# Separating mobility from saturation velocity

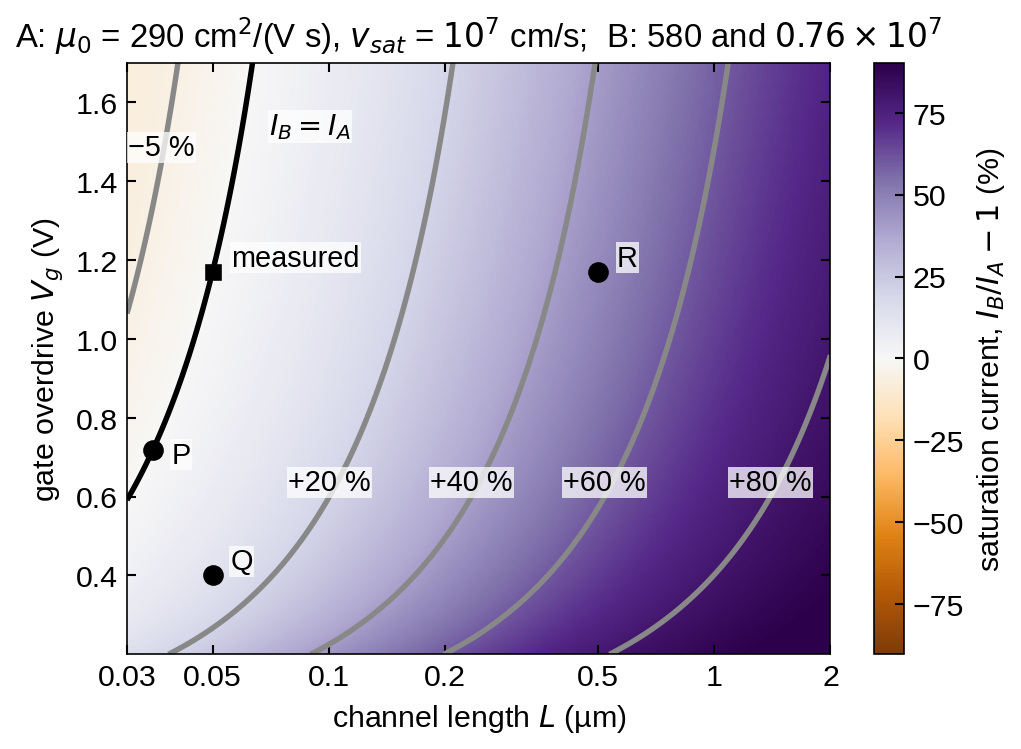

The map compares two parameter sets in a velocity-saturation MOSFET model without series resistance. The square stands for a calculated current, not laboratory data, which both sets reproduce.

**1. Which lettered point would be wasted as a second measurement?**

The one on the black line. Both gate and length change, yet $I_B/I_A$ depends only on $s=V_g/[(1+0.4V_g)L]$ ($V_g$ in volts), and $s$ is the same there as at the square.

**2. Could the 50 nm device match R's contrast by lowering $V_g$ alone?**

Not usefully. Q shows how little a drop to 0.4 V gains. Matching R's $s=1.17/(1.468\times0.5)=1.59$ V/µm at 50 nm needs $V_g\approx0.08$ V, below the map and too near threshold for the strong inversion assumed. Length has to change.

**3. What measurement decides, and what could mislead it?**

Measure $r=I(0.5\,\text{µm})/I(0.05\,\text{µm})$ per width at 1.17 V; a shared error in gate capacitance cancels. A predicts $r=0.28$. B's prediction is larger by the percentage read at R, giving about 0.41.

The model omits velocity overshoot and near-ballistic transport, which matter at 50 nm and could shift $r$. So add a 1 µm device: $I(1\,\text{µm})/I(0.5\,\text{µm})$ tests the preferred set without the 50 nm current.

The calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
